Question: Hopping leakage in Al₂O₃: why is the barrier lowered by qaF/2 if the field also moves the wells?

I am modelling leakage through a low-temperature-grown Al₂O₃ gate oxide at a field F = 0.5 MV/cm and a temperature T = 300 K. I use the nearest-neighbour hopping law

J₀ = 2 q n a ν₀ exp(−Ea/kT) sinh(qaF/(2kT)),

where q is the magnitude of the carrier charge, n the carrier density, a the hop distance, ν₀ the attempt frequency, Ea the barrier and k Boltzmann's constant. The derivation tilts a periodic potential and reads off the barriers as Ea ∓ qaF/2. But the minima and maxima of a tilted potential are not where they were before the tilt. Where does the derivation assume that they stay put, what is the first correction if they move, and how much does it matter at my field?

Answer

The assumption enters when the tilted potential is evaluated at the zero-field positions of the minimum and the maximum. If you let these points move, the forward and backward barriers both come out higher than Ea ∓ qaF/2, by the same amount, which starts at order F². The sinh survives and is multiplied by a factor that is even in F. For the model film of section 5, whose parameters are assumed, this factor lowers the current by 3.9% at your field.

1. The premises that stay in place

Treat the carriers as independent classical particles of effective mass m, with uniform density n, in a uniform field F. Let x point along the electric force, whose magnitude is g = qF. A carrier then has the potential energy

U(x) = U₀(x) − gx.

The zero-field potential U₀ has period a and is mirror symmetric about its minimum at x = 0, where U₀ = 0. It rises with one inflection to a maximum of height Ea at x = a/2. Its slope is continuous, and it is smooth near the minima and maxima.

Take the hop rates from transition-state theory. Its conditions are that the barriers are high compared with kT, that a carrier reaches equilibrium in each well before it leaves, and that each crossing of a maximum ends in the adjacent well. The rates along (+) and against (−) the force are then

Γ± = √(kT/(2πm)) exp(−U±/kT) / Z,   (1)

where U± are the energies of the two maxima that bound the well and Z is the integral of exp(−U/kT) over x between them. Expanding U to second order about the minimum xw makes Z a Gaussian integral, and (1) becomes

Γ± = ν exp(−ΔE±/kT), with ν = (1/2π) √(U″(xw)/m).   (2)

Here ΔE± = U± − U(xw), and ν is the attempt frequency per direction. Each hop carries the charge q over one period, so the current density is

J = q n a (Γ₊ − Γ₋).   (3)

2. Where the assumption enters

To use (2) you need the positions of the minimum and the maxima. Call the landscape rigid if they are left at x = 0 and x = ±a/2. Then

ΔE± = U(±a/2) − U(0) = Ea ∓ qaF/2,

and ν keeps its zero-field value ν₀. With the abbreviations

b = Ea/kT and u = qaF/(2kT),

equation (3) gives your formula:

J₀ = q n a ν₀ exp(−b) [exp(u) − exp(−u)] = 2 q n a ν₀ exp(−b) sinh u.   (4)

For qaF ≪ 2kT, sinh u reduces to u and the current is ohmic, J₀ = σF, with σ = q² n a² ν₀ exp(−b)/kT.

The slope of U at x = 0 and at x = ±a/2 is −g, however, so in a field these points are not stationary. The true minimum xw and the true forward maximum xb are the two solutions of U₀′(x) = g between 0 and a/2.

3. The first correction

Periodicity fixes the form of the answer before any expansion. Since U(x − a) = U(x) + ga, the maximum behind the well lies at xb − a and is higher than the one ahead by ga. The two barriers therefore differ by qaF wherever the stationary points have moved, and one quantity δ describes the change in both:

ΔE± = Ea ∓ qaF/2 + δ.   (5)

Putting (5) into (2) and (3) gives

J = J₀ R, with R = (ν/ν₀) exp(−δ/kT).   (6)

Reversing the field produces the mirror image of the landscape, so δ and ν are even functions of g. There is no correction of first order in F.

To find the second order, let Kw = U₀″(0) and Kb = −U₀″(a/2) be the curvatures of the well and the barrier, both taken to be positive. Near the minimum,

U ≈ Kw x²/2 − gx.

This is stationary at xw = g/Kw, where U = −g²/(2Kw). The well moves forward and sinks. Near the forward maximum, with y = x − a/2,

U ≈ Ea − ga/2 − Kb y²/2 − gy.

This is stationary at y = −g/Kb, where U = Ea − ga/2 + g²/(2Kb). The maximum moves backward and lies above the rigid estimate. Subtracting the two energies and comparing with (5) gives

δ = (g²/2)(1/Kw + 1/Kb) + O(g⁴).   (7)

The sign of δ holds beyond this order. Because U′ vanishes at xw and xb, their motion drops out of the derivative of the barrier with respect to g, leaving

dΔE₊/dg = −(xb − xw), and hence dδ/dg = a/2 − (xb − xw).

Both points lie between 0 and a/2, so their distance is less than a/2 and δ grows with the field for as long as the well exists. The force lowers the forward barrier through a distance that shrinks as the force grows, whereas the rigid formula credits it with the full a/2.

The attempt frequency changes because the displaced minimum has a different curvature. Let L be the fourth derivative of U₀ at x = 0; the third vanishes by symmetry. Then U″(xw) ≈ Kw + L xw²/2, and the square root in (2) gives

ν/ν₀ = 1 + L g²/(4Kw³) + O(g⁴).   (8)

Equations (6) to (8) combine into the first correction:

ln R = −(qF)² [ (1/Kw + 1/Kb)/(2kT) − L/(4Kw³) ] + O(F⁴).   (9)

The rigid law needs the height and the period of the potential. The correction needs its shape as well.

4. A shape that can be solved in closed form

Assume a cosine potential, U₀ = (Ea/2)(1 − cos θ) with θ = 2πx/a, and define the reduced field

f = qaF/(πEa) = 2u/(πb).

The tilted potential is U = (Ea/2)(1 − cos θ − fθ), which is stationary where sin θ = f. For f < 1 the minimum is at θ = arcsin f and the forward maximum at θ = π − arcsin f. Their energy difference is

ΔE₊ = Ea [ √(1 − f²) + f arcsin f − πf/2 ].

The last term equals −qaF/2. The curvature at the minimum is proportional to cos θ = √(1 − f²). Therefore

δ = Ea [ √(1 − f²) + f arcsin f − 1 ] and ν/ν₀ = (1 − f²)^(1/4).   (10)

Expanding the logarithm of (6) in f gives

ln R = −(b/2 + 1/4) f² − (b/24 + 1/8) f⁴ + O(f⁶).   (11)

The first term agrees with (9), since this potential has Kw = Kb = 2π²Ea/a² and L = −(2π/a)² Kw. Within that term, b/2 comes from the barrier and 1/4 from the attempt frequency. In terms of u, the hopping law with its first correction reads

J ≈ 2 q n a ν₀ exp(−b) sinh(u) exp(−κu²), with κ = (2b + 1)/(π²b²).   (12)

At small field this expands to J = σF [1 + (1/6 − κ)u² + …]. The ohmic conductivity is unchanged, and the first nonlinear term is reduced by the fraction 6κ.

For b ≫ 1 the barrier part dominates, and ln R ≈ −(qaF)²/(2π² Ea kT). There are thus two separate conditions on the field. The current is ohmic for qaF ≪ 2kT, while the landscape can be treated as rigid for

qaF ≪ π √(2 Ea kT).   (13)

The second energy scale exceeds the first by the factor π√(b/2).

5. The size at your field

Represent the Al₂O₃ film by the cosine model with these assumed parameters: a = 2 nm, Ea = 0.5 eV, ν₀ = 10¹² s⁻¹ and n = 10¹⁷ cm⁻³. Take q as the elementary charge, and take the field acting on a carrier to be the stated 0.5 MV/cm. All the numbers below are results for this model film. The values of n and ν₀ set the scale of the current and cancel from R.

At 300 K the thermal energy is kT = 25.9 meV, so b = 19.3. The energy gained in one hop is qaF = 100 meV, which gives u = 1.93 and f = 0.0637. The current is outside the ohmic range: sinh(u)/u = 1.75. The scale on the right of (13) is 505 meV, about five times qaF.

The minimum and the forward maximum each move toward the other by (a/2π) arcsin f = 0.0203 nm. By (10), both barriers rise above their rigid values by δ = 1.01 meV, to be set against the rigid lowering qaF/2 = 50 meV.

In the first correction, the barrier contributes −0.0392 to ln R and the attempt frequency contributes −0.00101. Together they give R = 0.96059. The f⁴ term of (11) adds −1.5 × 10⁻⁵ to ln R, and the closed form (10) gives R = 0.96058.

The rigid law predicts J₀ = 8.65 × 10⁻⁵ A/cm². With the moving stationary points the current is J = 8.31 × 10⁻⁵ A/cm², lower by 3.9%.

The correction grows with the field as follows, with the first value of R taken from (12) and the second from (10):

• F = 0.5 MV/cm: ΔE₊/kT = 17.4; R = 0.961 (first correction), 0.961 (closed form)
• F = 1 MV/cm: ΔE₊/kT = 15.6; R = 0.851 (first correction), 0.851 (closed form)
• F = 2 MV/cm: ΔE₊/kT = 12.2; R = 0.526 (first correction), 0.523 (closed form)

The forward barrier exceeds 10 kT in each case. At fixed Ea, F and T, the leading term of ln R is proportional to a², so halving the assumed hop distance divides it by four.

The plot below shows R against F for the cosine model with Ea = 0.5 eV, T = 300 K and a = 2 nm, together with the closed form for a hop distance of 1 nm. R leaves the rigid value 1 quadratically, so the correction is small at your field but nearly halves the current at 2 MV/cm, and the first correction (12) stays close to the closed form (10) throughout. Since a and F enter R only through their product, halving a stretches the curve by a factor of two along the field axis.

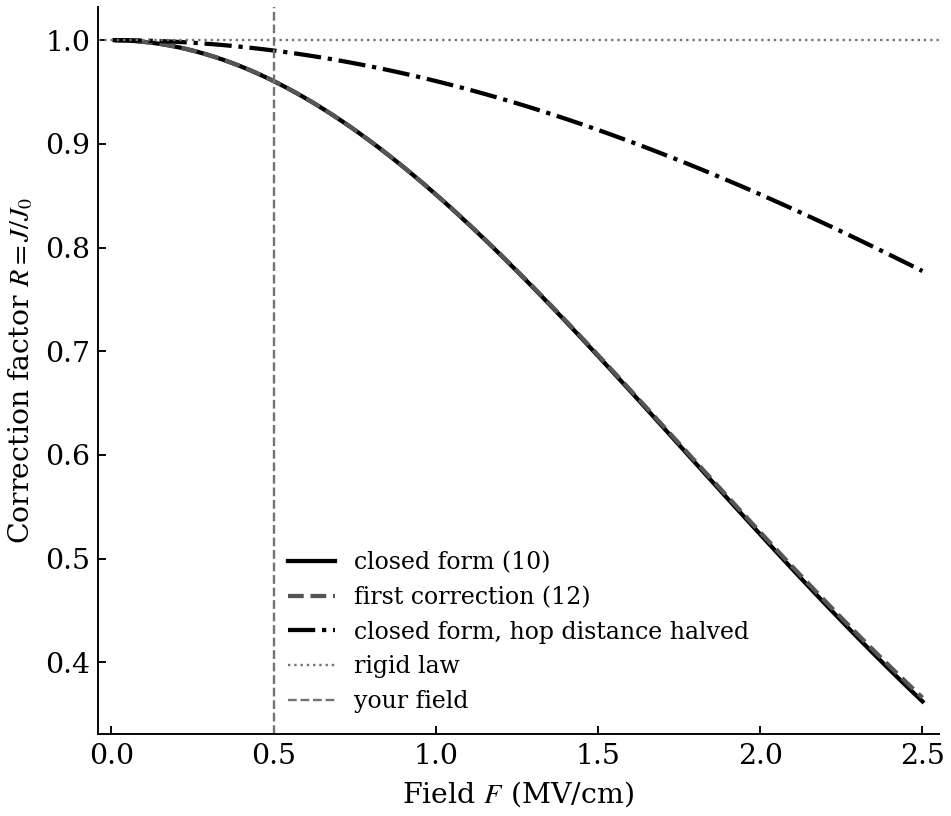

6. The effect on extracted parameters

Suppose you determine the hop distance from the logarithmic slope S = d ln J/d ln F. The rigid law gives S = u coth u, whereas (6) and (10) give

S = u coth u − b f arcsin f − f²/(2(1 − f²)).

At your field the model has S = 1.94, compared with the rigid value 2.02. If you read the model's slope with the rigid law, by solving u′ coth u′ = S and setting a′ = 2kTu′/(qF), you obtain a′ = 1.90 nm. This underestimates the hop distance by 4.8%.

The Arrhenius slope at fixed field, with n and U₀ independent of temperature, follows from (4) and (6):

−d ln J/d(1/kT) = Ea + δ − (qaF/2) coth u.

It equals 448.9 meV here. An analysis with the rigid law and the correct a would return Ea + δ as the barrier, too high by 0.20%.

7. Dependence on the shape and on the Gaussian integral

To see how much the result owes to the cosine, build U₀ instead from a parabolic well and an inverted parabolic barrier, joined where their slopes have a common value s. The half period is then a/2 = s(1/Kw + 1/Kb), and the height is Ea = (s²/2)(1/Kw + 1/Kb). Eliminating s gives 1/Kw + 1/Kb = a²/(8Ea), however the curvature is divided between well and barrier.

The stationary points stay on their own parabolas while g < s, that is, while qaF < 4Ea. In this range L = 0 and (7) has no higher terms, so

ln R = −(qaF)²/(16 Ea kT).

This is π²/8 times the leading barrier term of the cosine. With the same a and Ea, the current falls by 4.7% instead of 3.9%.

The Gaussian step from (1) to (2) can be tested by integrating Z numerically for the cosine. At zero field this multiplies the rate Γ₀ by 0.986, a field-independent factor that, at fixed temperature, can be absorbed into ν₀. In a field, (1) still gives Γ₊/Γ₋ = exp(2u), so (3) keeps the form J = J₀R with R = √(Γ₊Γ₋)/Γ₀. The numerical integral yields R = 0.96044, against 0.96058 from (10). The difference is less than a hundredth of the correction 1 − R.

Under the premises of section 1, with f < 1 and ΔE₊ ≫ kT, the current of the cosine model is therefore given by (6) and (10). It reduces to your formula when (13) holds, and at 0.5 MV/cm your formula overestimates it by 4.1%.